# The Norris–Landzberg acceleration factor

**Student:** A test chamber takes a solder joint through a large temperature swing many times a day, and a computer takes it through a smaller swing once a day. Why should a single number convert one life into the other?

**Lecturer:** It follows from four premises, which we will state as we need them. First the conventions. A loading condition is a periodic temperature history $T(t)$ with frequency $f$, highest value $T_{\max}$, lowest value $T_{\min}$ and swing $\Delta T=T_{\max}-T_{\min}$. One cycle contains one rise and one fall, with possible holds at the two ends. Temperatures in formulas are absolute, and $k$ is Boltzmann's constant. The number of cycles to failure, $N$, is treated as a continuous variable. The acceleration factor is defined as

$$\mathrm{AF}=\frac{N_{\rm use}}{N_{\rm test}}. \tag{1}$$

It is a ratio of cycle counts, and $\mathrm{AF}>1$ means that the joint fails in fewer cycles in the test than in use.

## From temperature to strain

**Student:** That definition contains no mechanics. How does a change of temperature load the joint?

**Lecturer:** Through the mismatch in expansion between the two bodies it connects.

*Premise 1 (strain).* The package, the board and the joints share the uniform temperature $T(t)$. Package and board stay flat and expand freely, with constant and unequal expansion coefficients $\alpha_p$ and $\alpha_b$. Each joint takes up the mismatch as a small uniform shear, and a fixed fraction $c$ of the shear strain range is inelastic.

Take a joint of height $h$ at a distance $L$ from the neutral point, where package and board do not move relative to each other. On heating through $\Delta T$, its foot moves outward by $\alpha_bL\,\Delta T$ and its top by $\alpha_pL\,\Delta T$. The difference, divided by the height, is the range of engineering shear strain. Its inelastic part is

$$\Delta\gamma=\kappa\,\Delta T,\qquad \kappa=\frac{c\,|\alpha_b-\alpha_p|\,L}{h}. \tag{2}$$

**Student:** Why a fixed fraction? I could suppose instead that the first few kelvin of the swing are taken up elastically.

**Lecturer:** That is a different premise. With an elastic allowance $\Delta T_0$ you would have $\Delta\gamma\propto\Delta T-\Delta T_0$ for swings above it, and that difference would replace $\Delta T$ in the strain factor of everything that follows. Our result is for the proportional law (2).

## The damage done by one cycle

**Student:** Equation (2) is the same for a cycle lasting a minute and a cycle lasting a day. Where can the frequency come from?

**Lecturer:** From a process that takes time, which is the second premise.

*Premise 2 (damage per cycle).* A single thermally activated process runs in the solder at the Arrhenius rate $\nu\exp(-Q/kT)$, with prefactor $\nu$ and activation energy $Q$. Its progress during one cycle is the dimensionless reduced time

$$\theta=\int_0^{1/f}\nu\exp\!\left[-\frac{Q}{kT(t)}\right]dt. \tag{3}$$

One cycle does the dimensionless damage

$$d=C\,(\Delta\gamma)^q\,\theta^m. \tag{4}$$

The constants $C$, $\nu$, $Q$ and $q$ are positive, $0<m<1$, and none of them depends on the loading condition.

**Student:** You have put the powers in by hand. Why not some other increasing function?

**Lecturer:** Equation (4) is a constitutive premise, and we can say what it amounts to. Suppose that multiplying one argument by $\lambda$ multiplies the damage by a factor that depends on $\lambda$ alone. For a positive, differentiable function $g(x)$ this reads

$$g(\lambda x)=H(\lambda)\,g(x).$$

Differentiate with respect to $\lambda$ and set $\lambda=1$. The result is $x\,g'(x)=H'(1)\,g(x)$. Dividing by $x\,g(x)$ and integrating gives $\ln g=H'(1)\ln x+\text{constant}$, so $g$ is a power of $x$. Applied first to $\Delta\gamma$ and then to $\theta$, the argument gives (4). The premise therefore says that the damage law contains no characteristic strain and no characteristic reduced time. It leaves the values of $q$ and $m$ open, so they are inputs.

**Student:** And damage in one cycle is still not a life.

**Lecturer:** For that we need a rule of accumulation.

*Premise 3 (linear accumulation).* The damage starts at zero, each cycle adds the amount (4) regardless of the damage already present, and the joint fails when the sum reaches 1.

This is the Palmgren–Miner rule. After $n$ identical cycles the sum is $nd$, so failure occurs at $Nd=1$:

$$N=\frac{1}{C\,(\Delta\gamma)^q\,\theta^m}. \tag{5}$$

At fixed $\theta$ this has the Coffin–Manson form $N\propto(\Delta\gamma)^{-q}$.

## Why the peak temperature appears

**Student:** The integral (3) runs over the whole cycle. I don't see how you can end up with the peak temperature and nothing else.

**Lecturer:** Take the rate at the peak outside the integral, and give the remainder a name:

$$\theta=\frac{\nu\,w}{f}\exp\!\left(-\frac{Q}{kT_{\max}}\right), \tag{6}$$

$$w=f\int_0^{1/f}\exp\!\left[-\frac{Q}{k}\left(\frac{1}{T(t)}-\frac{1}{T_{\max}}\right)\right]dt. \tag{7}$$

Substituting (7) into (6) returns (3), so no approximation has been made. Since $T(t)\le T_{\max}$, the integrand lies between 0 and 1, and so does its cycle average $w$. We call $w$ the effective hot fraction: holding the joint at $T_{\max}$ for the time $w/f$ produces the same reduced time as the whole cycle.

Now insert (2) and (6) into (5):

$$N=\frac{1}{C\,\kappa^q\,\Delta T^{\,q}}\left(\frac{f}{\nu w}\right)^{m}\exp\!\left(\frac{mQ}{kT_{\max}}\right).$$

Collecting the factors gives the life law

$$N=A\,f^{\,m}\,\Delta T^{-q}\exp\!\left(\frac{E_a}{kT_{\max}}\right), \tag{8}$$

where

$$A=\frac{1}{C\,\kappa^q\,(\nu w)^m},\qquad E_a=mQ. \tag{9}$$

The prefactor $A$ has the unit $\mathrm{s}^m\,\mathrm{K}^q$, which makes $N$ a pure number.

**Student:** The exponent in (8) is positive, whereas an Arrhenius exponent is negative. And your activation energy has changed on the way.

**Lecturer:** The sign changed because life is the reciprocal of the damage per cycle. The energy changed because the reduced time enters the damage to the power $m$. In this model the energy $E_a$ in the life law is therefore smaller than the energy $Q$ of the underlying process, by the factor $m$.

## Taking the ratio

**Student:** But $A$ contains $C$, $c$ and $\nu$, none of which I know. What can I predict with (8)?

**Lecturer:** A ratio, provided that $A$ is common to the two conditions.

*Premise 4 (common prefactor).* Test and use involve joints of the same geometry and materials, with the same failure criterion, and the two temperature histories have the same effective hot fraction $w$.

Then (9) gives the same $A$ in both. Write (8) once for each condition and divide:

$$\mathrm{AF}=\frac{A\,f_{\rm use}^{\,m}\,\Delta T_{\rm use}^{-q}\exp\!\left(E_a/kT_{\max,\rm use}\right)}{A\,f_{\rm test}^{\,m}\,\Delta T_{\rm test}^{-q}\exp\!\left(E_a/kT_{\max,\rm test}\right)}.$$

The prefactor cancels. The negative power turns the ratio of the swings over, and the quotient of the exponentials is the exponential of the difference of their arguments. Hence

$$\boxed{\mathrm{AF}=\left(\frac{\Delta T_{\rm test}}{\Delta T_{\rm use}}\right)^{q}\left(\frac{f_{\rm use}}{f_{\rm test}}\right)^{m}\exp\!\left[\frac{E_a}{k}\left(\frac{1}{T_{\max,\rm use}}-\frac{1}{T_{\max,\rm test}}\right)\right]} \tag{10}$$

This is the Norris–Landzberg acceleration factor. Premises 1 to 4 are its range of validity here. The last step used nothing beyond (8), so (10) also follows from any other model that gives (8) with common $A$, $q$, $m$ and $E_a$.

**Student:** Let me check the directions. A larger swing in the test makes the first factor greater than 1. A hotter peak in the test makes the exponent positive, so the third factor exceeds 1 too. But a faster test makes the second factor smaller than 1. Surely that ratio is upside down.

**Lecturer:** It is the right way up for a ratio of cycles. By (6), a shorter cycle leaves less reduced time, so by (4) it does less damage, and more such cycles are needed. You are thinking of elapsed time. The time to failure is $N/f$, which by (8) is proportional to $f^{\,m-1}$ and falls with increasing frequency, because $m<1$. The acceleration in time is

$$\mathrm{AF}_{\rm time}=\frac{N_{\rm use}/f_{\rm use}}{N_{\rm test}/f_{\rm test}}=\mathrm{AF}\,\frac{f_{\rm test}}{f_{\rm use}}. \tag{11}$$

Its frequency dependence is $(f_{\rm test}/f_{\rm use})^{1-m}$. If the test differs from use in nothing but a higher frequency, it takes more cycles and less time to break the joint.

## Many joints, and scatter

**Student:** An array has many joints at different distances $L$, and I want them to differ in quality as well. Which $N$ goes into the ratio?

**Lecturer:** Let $C$ and $\kappa$ vary from joint to joint, while $q$, $m$, $Q$ and $\nu$ are common to all. Write (8) for joint $j$ as $N_j=A_jG$, where $G=f^m\Delta T^{-q}\exp(E_a/kT_{\max})$ is the same for every joint. Define failure of the array as the first failure of a joint. Its life is then

$$\min_j\,(A_jG)=A_*\,G,\qquad A_*=\min_j A_j,$$

which has the form (8) again.

Next let $A_*$ be random, with the tested arrays and the used arrays drawn from the same population. The fraction that has failed by cycle $n$ is the probability $F(n)=P(A_*G\le n)$. Since $G_{\rm use}=\mathrm{AF}\,G_{\rm test}$,

$$F_{\rm use}(n)=P\!\left(A_*G_{\rm test}\le\frac{n}{\mathrm{AF}}\right)=F_{\rm test}\!\left(\frac{n}{\mathrm{AF}}\right). \tag{12}$$

Every percentile of life is multiplied by the same AF, so you may use any of them, as long as you use the same one in both conditions.

For a Weibull distribution with characteristic life $\eta$ and shape parameter $\beta$, we have $F(n)=1-\exp[-(n/\eta)^\beta]$. Equation (12) then multiplies $\eta$ by AF and leaves $\beta$ unchanged. Setting $F=p$ and taking the logarithm gives $(n/\eta)^\beta=-\ln(1-p)$, so the fraction $p$ has failed after

$$n_p=\eta\,[-\ln(1-p)]^{1/\beta} \tag{13}$$

cycles.

## When the waveforms differ

**Student:** I still object to Premise 4. A chamber and a computer need not have the same $w$.

**Lecturer:** Then drop that part of the premise and keep the rest. By (9), $A$ is proportional to $w^{-m}$, so the ratio of lives acquires one more factor. With AF now standing for the expression (10),

$$\frac{N_{\rm use}}{N_{\rm test}}=\mathrm{AF}\cdot W,\qquad W=\left(\frac{w_{\rm test}}{w_{\rm use}}\right)^{m}. \tag{14}$$

All joints share one temperature history, so $W$ is common to them, and (11) and (12) hold with $\mathrm{AF}\cdot W$ in place of AF.

We can compute $w$ for a trapezoidal cycle with a hot hold $t_h$, a cold hold $t_c$ and two linear ramps, each of duration $t_r$. The period is $1/f=t_h+t_c+2t_r$. Put $b=Q/k$. During the hot hold the integrand of (7) equals 1, and during the cold hold it equals its value at $T_{\min}$. On a linear ramp, the time average equals the average over temperature. Therefore

$$w=f\left\{t_h+t_c\exp\!\left[-b\left(\frac{1}{T_{\min}}-\frac{1}{T_{\max}}\right)\right]+2t_r\,r\right\}, \tag{15}$$

$$r=\frac{e^{b/T_{\max}}}{\Delta T}\int_{T_{\min}}^{T_{\max}}e^{-b/T}\,dT.$$

The substitution $T'=T/s$ gives

$$\int_0^Te^{-b/T'}dT'=T\int_1^\infty\frac{e^{-bs/T}}{s^2}\,ds=T\,E_2(b/T),$$

where the last equality defines the exponential integral $E_2$. The ramp average is the difference of two such terms:

$$r=\frac{e^{b/T_{\max}}}{\Delta T}\left[T_{\max}E_2\!\left(\frac{b}{T_{\max}}\right)-T_{\min}E_2\!\left(\frac{b}{T_{\min}}\right)\right]. \tag{16}$$

Equations (14) to (16) turn your objection into a number for any pair of trapezoidal cycles.

## A ball grid array in a desktop computer

**Student:** Then do it for a SAC305 ball grid array in a desktop computer, tested from 0 to 100 °C.

**Lecturer:** We represent it by a model array with the assumed parameters $q$ = 2.5, $m$ = 0.25 and $Q$ = 0.8 eV, so that $E_a$ = 0.20 eV. The results belong to this model and are not measured properties of SAC305. Let the computer be switched on once a day, and take the following trapezoidal cycles, adding 273.15 to the Celsius temperatures to obtain kelvin.

| Quantity | Test | Use |
|---|---|---|
| Lowest temperature (°C) | 0 | 20 |
| Highest temperature (°C) | 100 | 60 |
| $T_{\max}$ (K) | 373.15 | 333.15 |
| $\Delta T$ (K) | 100 | 40 |
| Hot hold (min) | 10 | 480 |
| Cold hold (min) | 10 | 900 |
| Each ramp (min) | 10 | 30 |
| Cycles per day | 36 | 1 |

In (10), the swing factor is 9.88, the frequency factor is 0.408 and the peak-temperature factor is 2.11. Their product is

**AF = 8.51.**

The swing supplies the largest factor, and the frequency works against the other two. By (11), the acceleration in elapsed time is 306.

**Student:** How much of that depends on your choice of $q$?

**Lecturer:** Equation (10) gives $\partial\ln\mathrm{AF}/\partial q=\ln(\Delta T_{\rm test}/\Delta T_{\rm use})$. For these swings, raising $q$ by 1/2 multiplies AF by 1.58, and lowering it by 1/2 divides AF by the same number.

Now take a made-up test result: a Weibull distribution with $\eta$ = 3000 cycles and $\beta$ = 6. By (13), the fraction $p$ = 0.01 has failed after 1394 test cycles, which take 38.7 days. By (12), the same fraction fails in use after 1.19 × 10⁴ cycles, or 32.5 years.

**Student:** That is with equal hot fractions, which you haven't checked.

**Lecturer:** Equation (16) gives the ramp averages $r$ = 0.139 in the test and $r$ = 0.275 in use. Equation (15) then gives $w$ = 0.320 in the test and $w$ = 0.359 in use, so $W$ = 0.972. For these two waveforms the ratio of lives is 8.27, which is 2.8 % below the Norris–Landzberg value, and the model arrays reach the failed fraction 0.01 after 31.6 years of use.

The plot below shows AF, its three factors and $\mathrm{AF}\cdot W$ against the highest test temperature, with the lowest test temperature held at 0 °C and the holds, ramps and use cycle as in the table. A hotter test raises both the swing factor, which is the largest throughout, and the peak-temperature factor, while the frequency factor stays at 0.408. For these holds and ramps, $\mathrm{AF}\cdot W$ lies only slightly below the Norris–Landzberg value over the whole range.

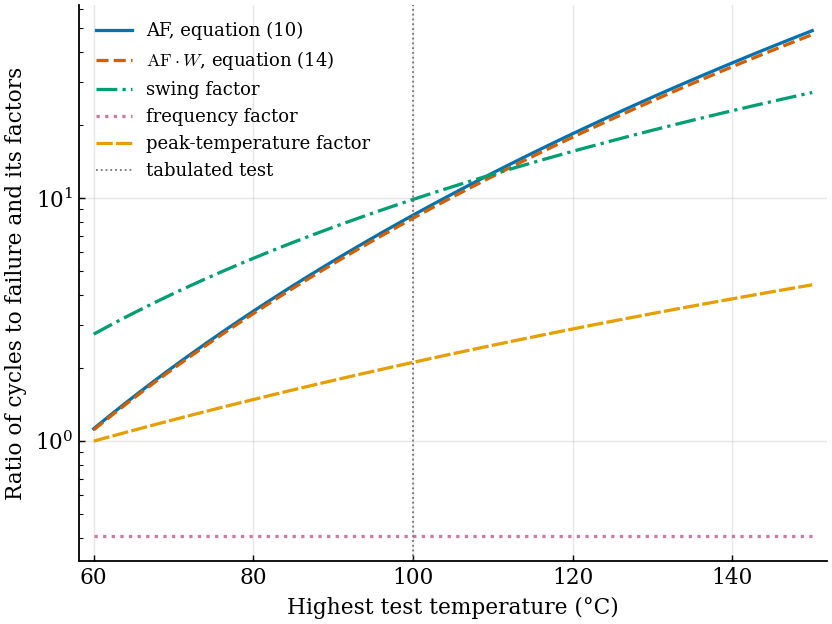

